# A two-spot model of Huber's minimax clip for linewidth readings

**Setup and conventions.** I take $n$ independent linewidth readings $y_i=\theta+\sigma x_i$ with unknown centre $\theta$ and known $\sigma$. A fraction $1-e$ of the $x_i$ is unit normal, with density $\varphi$ and distribution function $\Phi$. The rest, $0<e<1$, are edge-detection errors with a symmetric distribution $H$, so that

$$F=(1-e)\Phi+eH .$$

An M-estimate $T$ solves $\sum_i\psi\big((y_i-T)/\sigma\big)=0$ with $\psi$ odd, continuous and piecewise smooth. I restrict myself to pairs $(\psi,F)$ for which $\sqrt n\,(T-\theta)/\sigma$ is asymptotically normal with mean zero and variance

$$V(\psi,F)=\frac{\int\psi^2\,dF}{\left(\int\psi'\,dF\right)^2},$$

where $F$ has no point mass at a kink of $\psi$.

**The smallest model.** I cut both choices down to one number each.

- I choose a clip $k>0$ and use $\psi_k(x)=\max(-k,\min(k,x))$.
- The errors then choose a distance $a>0$, $a\neq k$. Every erroneous $x_i$ is $+a$ or $-a$, with equal chance.

I want the $k$ whose largest variance over $a$ is smallest.

## Worst distance for a given clip

Let

$$B(k)=2\Phi(k)-1,\qquad M(k)=\int_{-k}^{k}x^2\varphi(x)\,dx=B(k)-2k\varphi(k),$$

where the last form comes from integration by parts. The normal part contributes $A=M+2k^2\Phi(-k)$ to the mean of $\psi_k^2$, and $B$ to the mean of $\psi_k'$. Hence

$$V=\frac{(1-e)A+ea^2}{\left[(1-e)B+e\right]^2}\quad(a<k),\qquad V=\frac{(1-e)A+ek^2}{(1-e)^2B^2}\quad(a>k).$$

The second form has the larger numerator and the smaller denominator. The worst variance is therefore reached at every $a>k$:

$$W(k)=\frac{(1-e)M(k)+k^2q(k)}{(1-e)^2B(k)^2},\qquad q(k)=2(1-e)\Phi(-k)+e .$$

Here $q$ is the probability that a reading is clipped when $a>k$.

## Best clip

Call the numerator $N$. Since $M'=2k^2\varphi(k)$ and $q'=-2(1-e)\varphi(k)$, two terms cancel and $N'=2kq$. With $B'=2\varphi(k)$ the derivative factorises:

$$W'(k)=\frac{N'B-2NB'}{(1-e)^2B^3}=\frac{2M(k)\left[kq(k)-2(1-e)\varphi(k)\right]}{(1-e)^2B(k)^3}.$$

$M$ and $B$ are positive, so the bracket alone sets the sign. It vanishes when

$$\boxed{\;\frac{2\varphi(k)}{k}-2\Phi(-k)=\frac{e}{1-e}\;}$$

The left side has derivative $-2\varphi(k)/k^2<0$ and falls from infinity to zero. There is one root $k_*$, with $W'<0$ below it and $W'>0$ above it, so $k_*$ is the minimum.

The sign change of $W'$ at $k_*$ appears as the minimum of the worst variance $W(k)$, plotted against the clip for $e=$ 0.02 together with the variance $A/B^2$ without errors. The error-free variance keeps falling as the clip is widened, while $W$ rises again beyond $k_*$, which the vertical line marks.

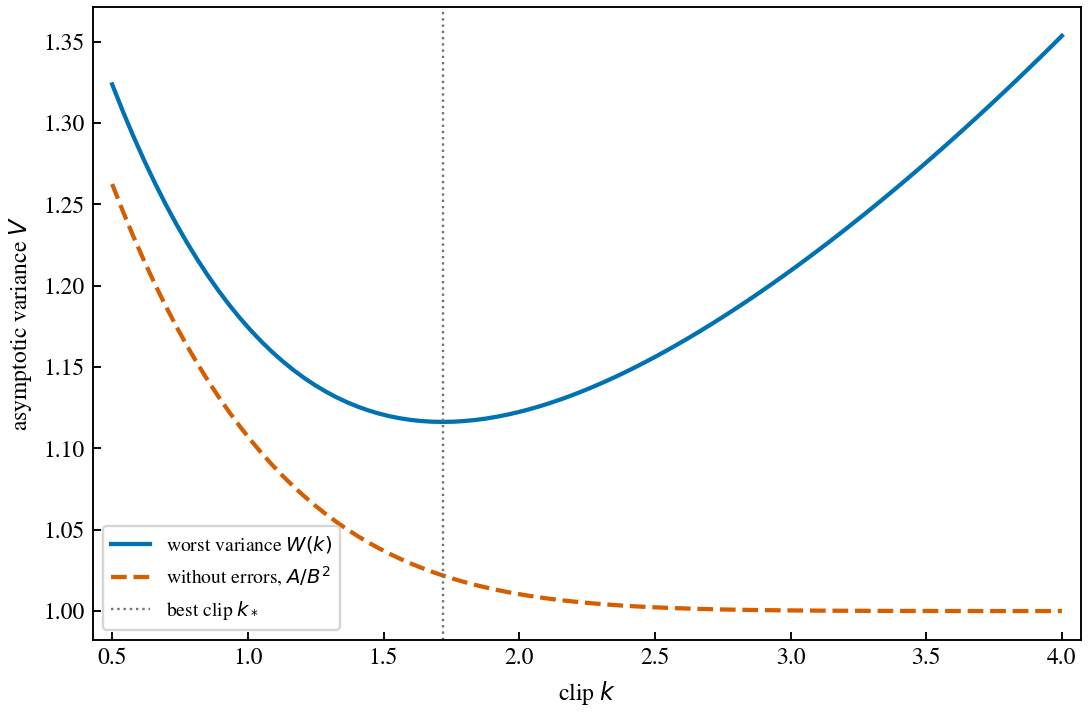

At the root, $k_*^2q=2(1-e)k_*\varphi(k_*)$. The numerator collapses to $(1-e)B(k_*)$, which leaves

$$V_*=W(k_*)=\frac{1}{(1-e)\left[2\Phi(k_*)-1\right]} .$$

The model is also solved in closed form in the other direction. If I name the clip first, the error fraction for which it is best is $e=g/(1+g)$, with $g=2\varphi(k)/k-2\Phi(-k)$.

## Numbers for the linewidth readings

I set $e=$ 0.02. The root is $k_*=$ 1.717 and the worst variance is $V_*=$ 1.116. For comparison I evaluate two other clips, and also the variance $A/B^2$ that each clip gives when there are no errors.

| Clip $k$ | Variance without errors | Worst variance $W(k)$ |
|---|---|---|
| 1 | 1.107 | 1.175 |
| 1.717 | 1.022 | 1.116 |
| 3 | 1.000 | 1.209 |

For a model tool with an assumed $\sigma=$ 0.5 nm, the clip acts on residuals beyond 0.859 nm. With $n=$ 400 readings, the asymptotic formula gives a worst standard error $\sigma\sqrt{V_*/n}=$ 0.0264 nm.

The plain mean has $\psi(x)=x$ and variance $(1-e)+ea^2$ in the same model, which grows without bound in $a$. It equals $V_*$ at

$$a_{\rm m}=\sqrt{\frac{V_*-(1-e)}{e}},$$

here 2.61, or 1.31 nm. This lies above $k_*$. Errors farther out make the mean's variance larger than the clipped estimate's worst variance. For $k_*<a<a_{\rm m}$ the mean has the smaller variance, so the clip is best in the worst case and not at each separate $a$.

## Comparison with the general statement

Huber's statement allows every symmetric $H$ and every $\psi$ in the class above. I check that neither enlargement changes $k_*$ or $V_*$.

**More general errors.** For any symmetric $H$, the error part of $\int\psi_k^2\,dF$ is at most $ek^2$, and the error part of $\int\psi_k'\,dF$ is at least zero. Thus $V(\psi_k,F)\le W(k)$. The two spots already reach the worst case for each clip.

**More general estimators.** I need one error distribution against which no $\psi$ does better than $V_*$. I take the density

$$f_0(x)=\begin{cases}(1-e)\varphi(x), & |x|\le k_*,\\[2pt](1-e)\varphi(k_*)\,e^{-k_*(|x|-k_*)}, & |x|>k_* .\end{cases}$$

It belongs to the allowed set for two reasons.

1. Beyond the clip, the ratio of $f_0$ to $(1-e)\varphi$ is $e^{(|x|-k_*)^2/2}\ge1$, so the implied error density $[f_0-(1-e)\varphi]/e$ is nonnegative.
2. The excess mass is $(1-e)\left[2\varphi(k_*)/k_*-2\Phi(-k_*)\right]$. By the boxed equation this is $e$.

The condition that optimised the two-spot model is thus the normalisation of $f_0$.

Moreover $-f_0'/f_0=\psi_{k_*}$. For any competitor with $\psi f_0\to0$ at infinity, integration by parts and the Cauchy–Schwarz inequality give

$$\left(\int\psi' f_0\,dx\right)^2=\left(\int\psi\,\psi_{k_*}f_0\,dx\right)^2\le\int\psi^2f_0\,dx\;\,I_0,\qquad I_0=\int\psi_{k_*}^2f_0\,dx .$$

Hence $V(\psi,f_0)\ge1/I_0$. Setting $\psi=\psi_{k_*}$ in the first equality gives $I_0=\int\psi_{k_*}'f_0\,dx=(1-e)B(k_*)$, so $1/I_0=V_*$. Every competitor has a worst variance of at least $V_*$, and the clip at $k_*$ attains it. Equality in Cauchy–Schwarz requires $\psi$ to be proportional to $\psi_{k_*}$, and a constant factor leaves the estimate unchanged.

As a numerical instance, the smooth competitor $\psi(x)=\tanh x$ has variance 1.151 under $f_0$, above the bound 1.116.

| | Two-spot model | General statement |
|---|---|---|
| My choice | clip $k$ | any $\psi$ in the class |
| Errors' choice | spots at $\pm a$ | any symmetric $H$ |
| Best clip | 1.717 | 1.717 |
| Smallest worst variance | 1.116 | 1.116 |

The left column comes from direct minimisation of $W$. The right column comes from the boxed equation and from $1/I_0$, integrated numerically. The model with one number on each side has the same minimax clip and the same minimax variance as the full problem.